# Best exposure and peak signal-to-noise ratio of one-bit sensing

**Lecturer:** A jot is taken here as a small pixel that reports one bit per exposure. A block of $M$ jots therefore delivers $M$ bits, and from them we want the strength of the light. These are the premises.

1. The number $n$ of photoelectrons collected by a jot during the exposure is Poisson distributed with mean $H>0$. I call $H$ the exposure; it is counted in electrons per jot.
2. All $M$ jots have the same $H$, and their electron numbers are independent.
3. Each jot starts empty and receives no dark electrons and none from its neighbours. The readout gives $b=1$ if $n\ge 1$ and $b=0$ if $n=0$, without errors.
4. The number of bits $M$ is fixed, and $H$ is ours to choose through the exposure time.

The question is which $H$ lets the bits determine $H$ with the smallest relative error.

**Student:** One electron and five electrons give the same bit. How can such a bit measure anything?

**Lecturer:** Through its probability. The Poisson law is

$$P(n)=\frac{H^n e^{-H}}{n!},$$

so a jot stays empty with probability $P(0)=e^{-H}$. The bit is one in all other cases:

$$p=P(b=1)=1-e^{-H}. \tag{1}$$

This $p$ rises strictly with $H$, so each value of $p$ belongs to one exposure. A single bit does not reveal $p$, but the number of ones among many bits carries information about it.

## From bits to a count

**Student:** Then let us add the bits. What are the mean and the spread of the sum?

**Lecturer:** Let $K=b_1+\dots+b_M$. Each bit has mean $p$. Since $b$ is zero or one, $b^2=b$, so the mean of $b^2$ is also $p$, and the variance of one bit is $p-p^2=p(1-p)$. Means add, and for independent bits variances add as well:

$$\mu_K=Mp=M\left(1-e^{-H}\right),\qquad \sigma_K^2=Mp(1-p)=M\left(1-e^{-H}\right)e^{-H}. \tag{2}$$

**Student:** So I divide the mean by the standard deviation and have my signal-to-noise ratio:

$$\frac{\mu_K}{\sigma_K}=\sqrt{\frac{Mp}{1-p}}=\sqrt{M\left(e^{H}-1\right)}.$$

It grows without bound. Should I not simply flood the block with light?

**Lecturer:** Your algebra is right, but look at what the ratio describes. At large $H$ nearly every bit is one. The count is then very steady, and it is steady because it has almost stopped responding to the light. The response to a change of exposure is the slope

$$\frac{d\mu_K}{dH}=Me^{-H}, \tag{3}$$

which falls to zero as $H$ grows. Your ratio tells how well $K$ repeats itself. We want to know how well $K$ fixes $H$.

**Student:** How do you bring the slope in?

**Lecturer:** A small change $\delta H$ shifts the mean count by $Me^{-H}\,\delta H$ to first order. The exposure-referred noise $\sigma_H$ is defined as the change for which this first-order shift equals $\sigma_K$:

$$\sigma_H=\frac{\sigma_K}{d\mu_K/dH}. \tag{4}$$

Insert (2) and (3):

$$\sigma_H=\frac{\sqrt{M\left(1-e^{-H}\right)e^{-H}}}{Me^{-H}}
=\sqrt{\frac{1-e^{-H}}{Me^{-H}}}
=\sqrt{\frac{e^{H}-1}{M}}. \tag{5}$$

The exposure-referred signal-to-noise ratio is the exposure divided by this noise:

$$\mathrm{SNR}_H=\frac{H}{\sigma_H}=H\sqrt{\frac{M}{e^{H}-1}}. \tag{6}$$

**Student:** Suppose I prefer to measure photons per jot, with a fixed known fraction $\eta$ of them giving electrons. Do I get another ratio?

**Lecturer:** No. The photon exposure is $H/\eta$ and its noise is $\sigma_H/\eta$, so $\eta$ cancels in the ratio.

## Does the slope hide an approximation?

**Student:** The response is curved, and you replaced it by its tangent. Is (5) just an estimate of the error?

**Lecturer:** It is the exact standard deviation of a definite quantity. Pick an operating exposure $H_0$ and form

$$T_0=H_0+\frac{K-M\left(1-e^{-H_0}\right)}{Me^{-H_0}}.$$

The constants in $T_0$ are held fixed while the true exposure $H$ may vary. At $H=H_0$ the mean of $T_0$ is $H_0$. The derivative of its mean with respect to $H$ is $Me^{-H}/(Me^{-H_0})$, which equals 1 at $H=H_0$. So at the operating point $T_0$ reads the right value and follows small changes at the right rate. Its standard deviation there is $\sigma_K/(Me^{-H_0})$, which is (5) at $H_0$.

**Student:** But $T_0$ contains $H_0$, the very thing I don't know.

**Lecturer:** That is why $T_0$ defines the local precision at $H_0$ and is not offered as a recipe for an unknown scene. Equation (6) is a statement about this local precision.

**Student:** You also threw away the pattern of the bits and kept their sum. Perhaps a cleverer function of all $M$ bits has less noise.

**Lecturer:** Let us test that. A particular pattern with $K$ ones has probability

$$P(b_1,\dots,b_M)=p^{K}(1-p)^{M-K}.$$

Differentiate its logarithm with respect to $H$. From (1), $dp/dH=e^{-H}=1-p$, so

$$s=\frac{\partial \ln P}{\partial H}=K\,\frac{1-p}{p}-(M-K)=\frac{K-Mp}{p}. \tag{7}$$

The mean of $s$ is zero because the mean of $K$ is $Mp$. Its variance is

$$\sigma_s^2=\frac{Mp(1-p)}{p^2}=M\,\frac{1-p}{p}=\frac{M}{e^{H}-1}. \tag{8}$$

Now take any fixed function $T$ of the bits whose mean follows small changes of $H$ at the right rate, so that the derivative of its mean is 1 at the exposure considered. The mean is a finite sum over patterns, and we may differentiate term by term:

$$1=\sum T\,\frac{\partial P}{\partial H}=\sum T\,s\,P=\langle Ts\rangle .$$

Since $\langle s\rangle=0$, the last expression is the covariance of $T$ and $s$. The Cauchy–Schwarz inequality bounds a covariance by the product of the standard deviations, so $1\le\sigma_T\,\sigma_s$, and with (8)

$$\sigma_T\ge\frac{1}{\sigma_s}=\sqrt{\frac{e^{H}-1}{M}}. \tag{9}$$

The right side is $\sigma_H$ from (5). The sum of the bits already reaches the bound, so no function of the pattern with the right local response does better.

## Finding the best exposure

**Student:** Fine, I accept (6). Where is its maximum? More light makes the numerator larger and the noise larger too.

**Lecturer:** Look at the two ends first. For $H>0$ the exponential series gives $e^{H}-1>H$, so $\mathrm{SNR}_H^2<MH$, which vanishes as $H\to0$. The same series gives $e^{H}-1>H^3/6$, so $\mathrm{SNR}_H^2<6M/H$, which vanishes as $H\to\infty$. With too little light there are too few electrons, and with too much light the bits saturate. A maximum lies between.

Since $\mathrm{SNR}_H$ is positive, it peaks where its square does, and the factor $M$ doesn't move the peak. So take

$$g(H)=\frac{\mathrm{SNR}_H^2}{M}=\frac{H^2}{e^{H}-1}$$

and differentiate its logarithm:

$$\frac{d\ln g}{dH}=\frac{2}{H}-\frac{e^{H}}{e^{H}-1}
=\frac{2}{H}-\frac{1}{1-e^{-H}}
=\frac{2\left(1-e^{-H}\right)-H}{H\left(1-e^{-H}\right)}. \tag{10}$$

The denominator is positive for $H>0$. The slope of $g$ therefore has the sign of

$$f(H)=2\left(1-e^{-H}\right)-H,$$

and a stationary point $H^*$ obeys

$$H^*=2\left(1-e^{-H^*}\right). \tag{11}$$

**Student:** But $H=0$ solves (11) as well, and perhaps there are further roots. How do I know that I have the highest point?

**Lecturer:** Follow $f$ from the left. It starts at $f(0)=0$, and its derivative is

$$f'(H)=2e^{-H}-1.$$

This is positive for $H<\ln2$ and negative for $H>\ln2$. So $f$ first rises from zero and is positive up to and including $\ln 2$. After that it falls strictly, and at $H=2$ it has the negative value $-2e^{-2}$. Hence $f$ has exactly one positive zero $H^*$, with

$$\ln2<H^*<2.$$

To the left of $H^*$ the function $g$ rises, and to the right it falls. The stationary point is the one global maximum, and the root $H=0$ is the dark end, where the signal-to-noise ratio vanishes.

**Student:** Can (11) be solved, or do I have to iterate?

**Lecturer:** The Lambert function does it. Set $u=H^*-2$. Then (11) reads $u=-2e^{-2-u}$, and multiplying by $e^{u}$ gives

$$u\,e^{u}=-2e^{-2}.$$

The right side lies between $-1/e$ and 0, so there are two real solutions. One is $u=-2$, which is the root $H=0$. The other lies above $-1$ and belongs to the principal branch $W_0$. Thus

$$H^*=2+W_0\!\left(-2e^{-2}\right), \tag{12}$$

and numerically $H^*=$ 1.594 electrons per jot.

**Student:** I would have guessed $p=1/2$. There each bit is most uncertain before I read it, so reading it should teach me most.

**Lecturer:** Let us compare. The condition $p=1/2$ means $e^{-H}=1/2$, or $H=\ln2$. Then $e^{H}-1=1$, and (6) gives

$$\mathrm{SNR}_H=\ln2\,\sqrt{M},$$

that is, 0.693 $\sqrt M$. But $f(\ln2)=1-\ln2$ is positive, so $g$ is still rising there, and your point lies on the way up. The uncertainty of a bit is largest at $p=1/2$, whereas our criterion is the relative error of $H$. These are different quantities, and their best points differ.

## The height of the peak

**Student:** Then put $H^*$ into (6) and give me the peak.

**Lecturer:** The exponential can be removed first. Equation (11) says $1-e^{-H^*}=H^*/2$, hence $e^{-H^*}=1-H^*/2$. Therefore

$$e^{H^*}-1=\frac{1-e^{-H^*}}{e^{-H^*}}=\frac{H^*/2}{1-H^*/2}=\frac{H^*}{2-H^*}.$$

Insert this in the square of (6):

$$\mathrm{SNR}_{\max}^2=M\,(H^*)^2\,\frac{2-H^*}{H^*}=M H^*\left(2-H^*\right).$$

The result is

$$\mathrm{SNR}_{\max}=\sqrt{M H^*\left(2-H^*\right)}, \tag{13}$$

which is 0.805 $\sqrt M$.

**Student:** So $M$ sets the height of the peak and has no say in its position?

**Lecturer:** Yes. In (6) it enters as the factor $\sqrt M$. Four times as many bits double the peak ratio, and the best exposure per jot stays where it is.

## What was held fixed

**Student:** Here is my last objection. Suppose light is scarce and I can afford more bits instead. Should I still wait until each jot has collected $H^*$ electrons on average?

**Lecturer:** That is another problem, because premise 4 fixed the number of bits. Now fix the total mean number of photoelectrons, $Q=MH$, and let $M$ vary. With $M=Q/H$, equation (6) becomes

$$\mathrm{SNR}_H^2=Q\,\frac{H}{e^{H}-1}=\frac{Q}{1+H/2+H^2/6+\dots}. \tag{14}$$

Every term in the denominator after the first grows with $H$. So at fixed $Q$ the ratio improves as the same electrons are spread over more jots, and it approaches $\sqrt Q$ as $H\to0$.

**Student:** What does the limit $\sqrt Q$ mean?

**Lecturer:** It is what a perfect electron counter would give. Suppose each jot reported $n$ itself. The total would be Poisson distributed with mean $MH$, standard deviation $\sqrt{MH}$ and slope $M$. By the rule (4) its exposure-referred noise is $\sqrt{H/M}$, and its ratio is

$$\frac{H}{\sqrt{H/M}}=\sqrt{MH}=\sqrt Q.$$

Equation (14) shows that the one-bit readout stays below this for every $H>0$. The loss comes from jots that hold two or more electrons and report a single one. Comparing $MH$ with (13), we also see that at the best exposure one-bit sensing keeps the fraction $2-H^*$ of the squared ratio of the perfect counter.

Compared with the perfect counter at the same $H$ and $M$, the one-bit readout nearly keeps up in weak light and falls further and further behind as the exposure grows. The figure shows both ratios against $H$, divided by $\sqrt M$ so that the curves hold for any fixed number of jots. The counter's curve keeps rising, while the one-bit curve peaks at $H^*=$ 1.594 electrons per jot and then declines.

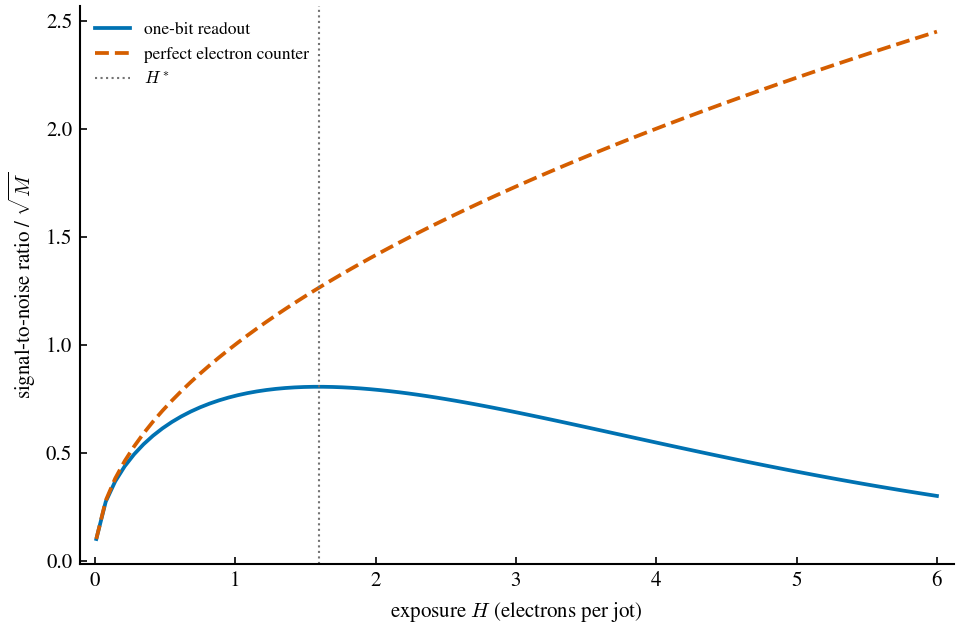

**Student:** So $H^*$ answers the question "I have $M$ bits, how long should I expose?", and it doesn't answer "I have $Q$ electrons, how many jots should share them?"

**Lecturer:** That is the distinction.

## A block of 16 by 16 jots

**Student:** Let me try it on one readout of a block of 16 by 16 jots, which gives $M=$ 256 bits. All jots see the same exposure, and I keep your premises. I choose the best exposure, $H^*=$ 1.594 electrons per jot.

**Lecturer:** Go through the count first, and use the short formula afterwards as a check.

**Student:** The quantities in order are these.

| Quantity | Formula | Value |
|---|---|---|
| probability of a one | $1-e^{-H^*}$ | 0.7968 |
| mean number of ones | $M\left(1-e^{-H^*}\right)$ | 204.0 |
| standard deviation of the count | $\sqrt{Mp(1-p)}$ | 6.44 |
| slope, ones per unit of $H$ | $Me^{-H^*}$ | 52.0 |
| exposure-referred noise, electrons per jot | $\sigma_K$ divided by the slope | 0.124 |

Dividing $H^*$ by the last entry gives a signal-to-noise ratio of 12.88.

**Lecturer:** And equation (13)?

**Student:** It gives $\sqrt{MH^*(2-H^*)}=$ 12.88, the same value. The relative error of the exposure is the inverse, 7.77 percent. A perfect electron counter on the same block at the same exposure would reach $\sqrt{MH^*}=$ 20.20.

**Lecturer:** So under these premises the block has its peak one-bit signal-to-noise ratio of 12.9 at a mean of 1.594 photoelectrons per jot.